# Congruent free evaporation of a dissociating compound

## Question

A solid compound MX evaporates into vacuum at temperature $T$ as atoms M and molecules X$_2$:

$$\mathrm{MX(s)} \rightarrow \mathrm{M(g)} + \tfrac12\,\mathrm{X_2(g)}, \qquad K = p_{\mathrm M}\,p_{\mathrm X_2}^{1/2}. \tag{1}$$

Both evaporation coefficients are one, and no molecule that leaves the surface returns.

(a) Show from the rates of impact of an equilibrium vapour that equal losses of M and X atoms require

$$p_{\mathrm M} = 2^{1/3}\,K^{2/3}\left(\frac{m_{\mathrm M}}{m_{\mathrm X_2}}\right)^{1/6}. \tag{2}$$

(b) Derive the same result from the chemical potentials of the surface and a minimum principle.

(c) Evaluate the pressures and the mass loss for a model of zinc selenide at 900 K.

(d) Show that a surface with unequal losses drifts towards the state of equal losses.

(e) State what each derivation assumes.

**Conventions.** The masses $m_{\mathrm M}$ and $m_{\mathrm X_2}$ belong to one atom M and one molecule X$_2$. Fluxes $J$ count particles per area and time. The symbol $p_i$ denotes the pressure of species $i$ in the vapour that would be in equilibrium with the surface as it is during evaporation. It measures the activity of that species at the surface; no vapour of this pressure stands over the solid in vacuum. With $K$ defined by (1), its unit is pressure to the power 3/2.

## (a) First derivation: balance of impact rates

**Step 1: the rate of impact.** Consider an ideal vapour of one species with particle mass $m$, pressure $p$ and number density $n = p/k_{\mathrm B}T$. The velocity component $v$ towards the surface has the Maxwell distribution. The number of particles that strike unit area in unit time is therefore

$$J = n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_{\mathrm B}T}}\;e^{-mv^2/2k_{\mathrm B}T}\,dv .$$

The integral of $v\,e^{-mv^2/2k_{\mathrm B}T}$ from zero to infinity is $k_{\mathrm B}T/m$. Hence

$$J = n\sqrt{\frac{k_{\mathrm B}T}{2\pi m}} = \frac{p}{\sqrt{2\pi m k_{\mathrm B}T}}. \tag{3}$$

**Step 2: from impact to evaporation.** At equilibrium, detailed balance makes the rate of evaporation of each species equal to its rate of condensation. With a coefficient of one, every particle that strikes the surface condenses, so the rate of evaporation equals the full rate of impact (3). The rate of evaporation is taken to depend on the state of the surface and not on the vapour above it. It then keeps this value when the vapour is removed:

$$J_{\mathrm M} = \frac{p_{\mathrm M}}{\sqrt{2\pi m_{\mathrm M}k_{\mathrm B}T}}, \qquad J_{\mathrm X_2} = \frac{p_{\mathrm X_2}}{\sqrt{2\pi m_{\mathrm X_2}k_{\mathrm B}T}}. \tag{4}$$

**Step 3: equal atomic losses.** Each molecule X$_2$ carries away two X atoms. The solid loses M and X atoms at the same rate when

$$J_{\mathrm M} = 2J_{\mathrm X_2}. \tag{5}$$

With (4), the common factor $\sqrt{2\pi k_{\mathrm B}T}$ cancels and

$$p_{\mathrm X_2} = \frac{p_{\mathrm M}}{2}\sqrt{\frac{m_{\mathrm X_2}}{m_{\mathrm M}}}. \tag{6}$$

**Step 4: the equilibrium constant.** The surface is in internal equilibrium with respect to reaction (1), so the two pressures satisfy $p_{\mathrm M}p_{\mathrm X_2}^{1/2} = K$. Insertion of (6) gives

$$K = p_{\mathrm M}^{3/2}\,2^{-1/2}\left(\frac{m_{\mathrm X_2}}{m_{\mathrm M}}\right)^{1/4}.$$

Solving for the power of $p_{\mathrm M}$,

$$p_{\mathrm M}^{3/2} = 2^{1/2}\,K\left(\frac{m_{\mathrm M}}{m_{\mathrm X_2}}\right)^{1/4},$$

and raising both sides to the power 2/3 gives (2). The pressure of the other species follows from (6):

$$p_{\mathrm X_2} = 2^{-2/3}\,K^{2/3}\left(\frac{m_{\mathrm X_2}}{m_{\mathrm M}}\right)^{1/3}. \tag{7}$$

## (b) Second derivation: minimum of the molecular flux

This route starts from the chemical potentials $\mu_{\mathrm M}$ and $\mu_{\mathrm X}$ of the atoms in the surface. Pressures enter at the last step.

**Step 1: the constraint on the solid.** Near equal numbers of M and X atoms, the Gibbs–Duhem relation at fixed temperature and total pressure reads $d\mu_{\mathrm M} + d\mu_{\mathrm X} = 0$. Therefore

$$\mu_{\mathrm M} + \mu_{\mathrm X} = g, \tag{8}$$

where $g$ is the Gibbs energy of one formula unit. One free variable remains, and $\mu_{\mathrm M}$ is chosen.

**Step 2: emission from the occupation of outgoing states.** A gas species with chemical potential $\mu$ has $d^3q/h^3$ translational states per volume in the momentum element $d^3q$. In the dilute limit their mean occupation, summed over internal states, is $\zeta\,e^{\mu/k_{\mathrm B}T}e^{-q^2/2mk_{\mathrm B}T}$, where $\zeta$ is the internal partition function. A surface with unit coefficient reflects nothing, so the outgoing states are filled by emission alone. The emitted flux is

$$J = \frac{\zeta\,e^{\mu/k_{\mathrm B}T}}{h^3}\int_{q_z>0}\frac{q_z}{m}\,e^{-q^2/2mk_{\mathrm B}T}\,d^3q .$$

The two momenta along the surface contribute $2\pi mk_{\mathrm B}T$, and the normal momentum contributes $k_{\mathrm B}T$. Thus

$$J = \frac{2\pi m(k_{\mathrm B}T)^2}{h^3}\,\zeta\,e^{\mu/k_{\mathrm B}T}. \tag{9}$$

A molecule X$_2$ in equilibrium with the surface has the chemical potential $2\mu_{\mathrm X} = 2(g-\mu_{\mathrm M})$. With factors $A$ and $B$ that depend on temperature but not on $\mu_{\mathrm M}$,

$$J_{\mathrm M} = A\,e^{\mu_{\mathrm M}/k_{\mathrm B}T}, \qquad J_{\mathrm X_2} = B\,e^{2(g-\mu_{\mathrm M})/k_{\mathrm B}T}. \tag{10}$$

**Step 3: equal losses as a minimum.** Let $\Phi = J_{\mathrm M} + J_{\mathrm X_2}$ be the number of gas particles, atoms and molecules together, that leave unit area in unit time. Differentiation of (10) gives

$$\frac{d\Phi}{d\mu_{\mathrm M}} = \frac{J_{\mathrm M} - 2J_{\mathrm X_2}}{k_{\mathrm B}T}, \qquad \frac{d^2\Phi}{d\mu_{\mathrm M}^2} = \frac{J_{\mathrm M} + 4J_{\mathrm X_2}}{(k_{\mathrm B}T)^2} > 0. \tag{11}$$

The first derivative vanishes precisely when the atomic losses are equal. The second derivative is positive for every $\mu_{\mathrm M}$, so this stationary point is the single minimum of $\Phi$. The task is now to find the minimum.

The curves of the atomic losses $J_{\mathrm M}$ and $2J_{\mathrm X_2}$ cross at the value of $\mu_{\mathrm M}$ where the total particle flux $\Phi$ is smallest. All three are plotted relative to the minimum $\Phi_{\min}$, at fixed $T$ and $g$, against the deviation of $\mu_{\mathrm M}$ from its equal-loss value $\mu_{\mathrm M}^{\mathrm{eq}}$ in units of $k_{\mathrm B}T$.

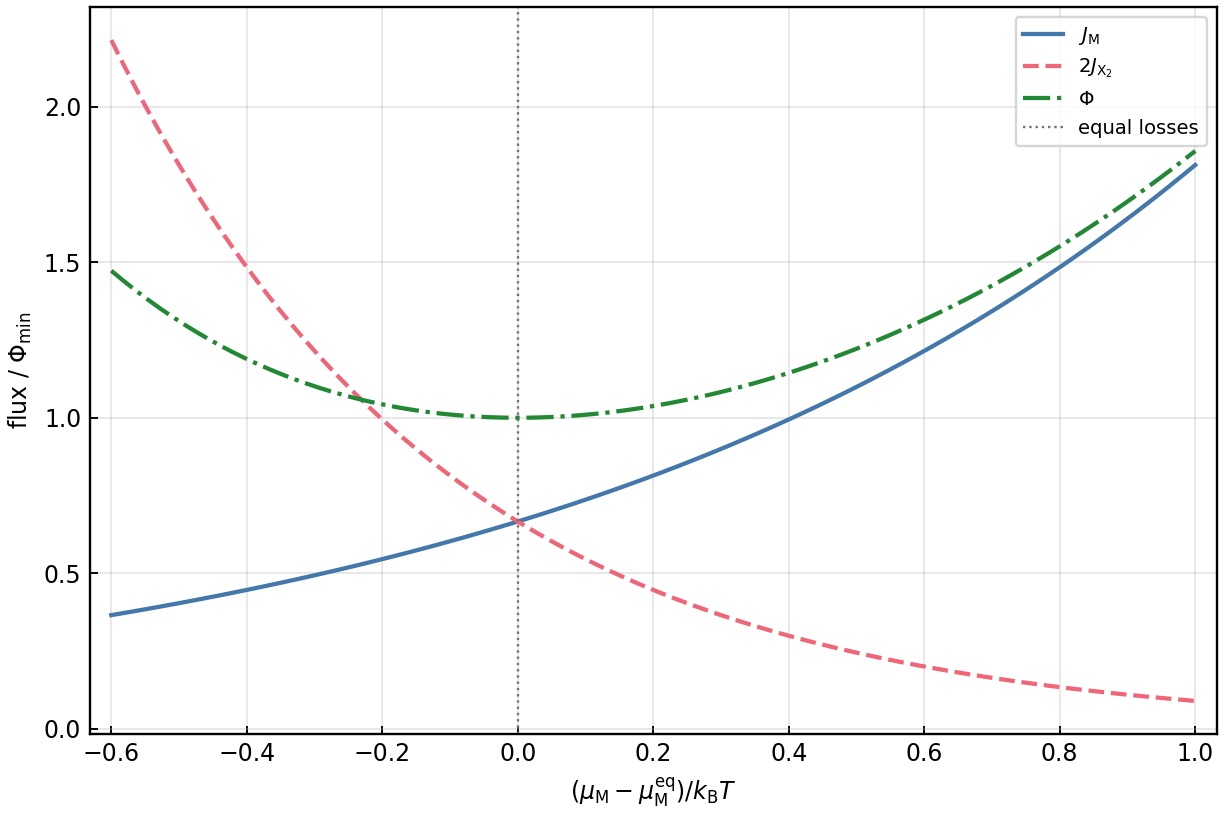

**Step 4: the minimum from the inequality of means.** By (10), the product

$$P = J_{\mathrm M}^2J_{\mathrm X_2} = A^2B\,e^{2g/k_{\mathrm B}T}$$

does not depend on $\mu_{\mathrm M}$. Split $\Phi$ into three positive terms and apply the inequality between arithmetic and geometric means:

$$\Phi = \frac{J_{\mathrm M}}2 + \frac{J_{\mathrm M}}2 + J_{\mathrm X_2} \;\ge\; 3\left(\frac{P}{4}\right)^{1/3}.$$

Equality holds when the three terms are equal. Each term is then $(P/4)^{1/3}$, and the flux of M atoms at the minimum is

$$J_{\mathrm M} = 2\left(\frac P4\right)^{1/3} = (2P)^{1/3}. \tag{12}$$

**Step 5: translation into pressures.** The density of the equilibrium vapour follows from the same occupation, integrated over all momenta:

$$n = \zeta\,e^{\mu/k_{\mathrm B}T}\,\frac{(2\pi mk_{\mathrm B}T)^{3/2}}{h^3}.$$

With $p = nk_{\mathrm B}T$, comparison with (9) gives $p = J\sqrt{2\pi mk_{\mathrm B}T}$ for each species. Consequently

$$p_{\mathrm M}^2\,p_{\mathrm X_2} = P\,(2\pi k_{\mathrm B}T)^{3/2}\,m_{\mathrm M}\,m_{\mathrm X_2}^{1/2}.$$

The right side is independent of $\mu_{\mathrm M}$. This proves the law of mass action for the surface, and the constant is $K^2$ by the definition in (1). Hence

$$P = \frac{K^2}{(2\pi k_{\mathrm B}T)^{3/2}\,m_{\mathrm M}\,m_{\mathrm X_2}^{1/2}}. \tag{13}$$

Equations (12) and (13) yield

$$p_{\mathrm M} = \sqrt{2\pi m_{\mathrm M}k_{\mathrm B}T}\;(2P)^{1/3} = 2^{1/3}\,K^{2/3}\,m_{\mathrm M}^{1/2-1/3}\,m_{\mathrm X_2}^{-1/6},$$

which is (2), since $1/2 - 1/3 = 1/6$.

## (c) Model of zinc selenide at 900 K

The model solid has the atomic masses of zinc, 65.38 amu, and selenium, 78.971 amu. Its vapour is assumed to consist of Zn and Se$_2$. The equilibrium constant is written as $K = K_{\mathrm r}\,p_{\mathrm r}^{3/2}$ with the reference pressure $p_{\mathrm r}$ = 1 Pa and the assumed value $K_{\mathrm r}$ = 0.001. The pressures and fluxes below belong to this model.

The mass ratio is $m_{\mathrm M}/m_{\mathrm X_2}$ = 0.414, and its sixth root is 0.863. Equations (2) and (7) give

- $p_{\mathrm{Zn}}$ = 0.0109 Pa,
- $p_{\mathrm{Se_2}}$ = 0.00845 Pa.

From (4), the fluxes are

- $J_{\mathrm{Zn}}$ = 1.18 × 10²⁰ m$^{-2}$ s$^{-1}$,
- $J_{\mathrm{Se_2}}$ = 5.91 × 10¹⁹ m$^{-2}$ s$^{-1}$.

The first flux is twice the second, as (5) demands. One formula unit leaves for each M atom, so the mass loss per area and time is

$$G = m_{\mathrm M}J_{\mathrm M} + m_{\mathrm X_2}J_{\mathrm X_2} = \left(m_{\mathrm M} + \tfrac12m_{\mathrm X_2}\right)J_{\mathrm M}.$$

Its value is 2.83 × 10⁻⁵ kg m$^{-2}$ s$^{-1}$.

**Comparison with a closed vessel.** Let the same solid form a vapour with equal numbers of M and X atoms in a closed vessel. The densities then satisfy $n_{\mathrm M} = 2n_{\mathrm X_2}$, so $p_{\mathrm M} = 2p_{\mathrm X_2}$, and (1) gives $p_{\mathrm M} = 2^{1/3}K^{2/3}$. In the model this is 0.0126 Pa. Free evaporation multiplies it by $(m_{\mathrm M}/m_{\mathrm X_2})^{1/6}$. The lighter Zn atoms leave faster at a given pressure, so equal losses need a lower zinc activity and a higher selenium activity at the surface than the closed vessel does.

**Two errors to look for in scripts.** Setting $J_{\mathrm M} = J_{\mathrm X_2}$ equates particles instead of atoms; it multiplies the correct $p_{\mathrm M}$ by $2^{-1/3}$ = 0.794. Writing the flux as proportional to $p\sqrt m$ inverts the mass ratio; it multiplies the correct $p_{\mathrm M}$ by $(m_{\mathrm X_2}/m_{\mathrm M})^{1/3}$ = 1.34.

## (d) Drift towards equal losses

Let $N$ be the number of M atoms minus the number of X atoms per area in the surface layer. Assume that the receding surface takes up equal numbers of both atoms from the solid below, and that diffusion does not exchange the excess with the interior. Then

$$\frac{dN}{dt} = -\left(J_{\mathrm M} - 2J_{\mathrm X_2}\right). \tag{14}$$

By (11), the bracket increases with $\mu_{\mathrm M}$. It is positive above the equal-loss value of $\mu_{\mathrm M}$ and negative below it. Assume further that $\chi = d\mu_{\mathrm M}/dN$ is positive, which is the condition of stability against separation into M-rich and M-poor regions. A surface with $N$ above its equal-loss value then loses M in excess and $\mu_{\mathrm M}$ falls; a surface with $N$ below that value loses X in excess and $\mu_{\mathrm M}$ rises. Both drift towards (5).

For a small deviation $\delta$ of $\mu_{\mathrm M}$ from its equal-loss value, $J_{\mathrm M} + 4J_{\mathrm X_2} = 3J_{\mathrm M}$, and the linear form of (14) is

$$\frac{d\delta}{dt} = -\frac{3\chi J_{\mathrm M}}{k_{\mathrm B}T}\,\delta .$$

The deviation decays exponentially with the time constant $k_{\mathrm B}T/(3\chi J_{\mathrm M})$.

**Size of the imbalance.** Let $s$ be the ratio of $p_{\mathrm M}$ to its equal-loss value. At fixed $K$, the pressure $p_{\mathrm X_2}$ changes by the factor $s^{-2}$, so $J_{\mathrm M}/(2J_{\mathrm X_2}) = s^3$. The total particle flux relative to its minimum is

$$\frac{\Phi}{\Phi_{\min}} = \frac{2s + s^{-2}}{3} = 1 + \frac{(s-1)^2(2s+1)}{3s^2}.$$

The last form confirms the minimum at $s = 1$ without calculus. For the model solid:

| $s$ | $p_{\mathrm{Zn}}$ / Pa | $p_{\mathrm{Se_2}}$ / Pa | Zn atoms lost per Se atom | $\Phi/\Phi_{\min}$ |
|---|---|---|---|---|
| 1/2 | 0.00544 | 0.0338 | 0.125 | 1.67 |
| 1 | 0.0109 | 0.00845 | 1 | 1 |
| 2 | 0.0218 | 0.00211 | 8 | 1.42 |

## (e) What each route assumes

**Both routes** assume that

- the vapour species are M and X$_2$ alone, and each behaves as an ideal gas at equilibrium;
- the surface has one temperature $T$ and is in internal equilibrium with respect to reaction (1);
- both evaporation coefficients are one;
- emission depends on the state of the surface and is unchanged when the vapour is removed;
- no evaporated particle returns to the surface.

**The first route** further takes the Maxwell distribution of velocities, detailed balance between evaporation and condensation, and the law of mass action with a constant $K$. It needs neither the internal partition functions nor a minimum principle.

**The second route** further takes the Gibbs–Duhem relation for a solid with nearly equal numbers of M and X atoms, and the dilute-limit occupation of translational states. From these it derives the law of mass action. The minimum of $\Phi$ is not an added physical postulate: equation (11) proves that it coincides with equal atomic losses for this reaction.

The assumptions of part (d) about diffusion and the sign of $\chi$ concern the approach to the state of equal losses. Neither derivation of (2) uses them.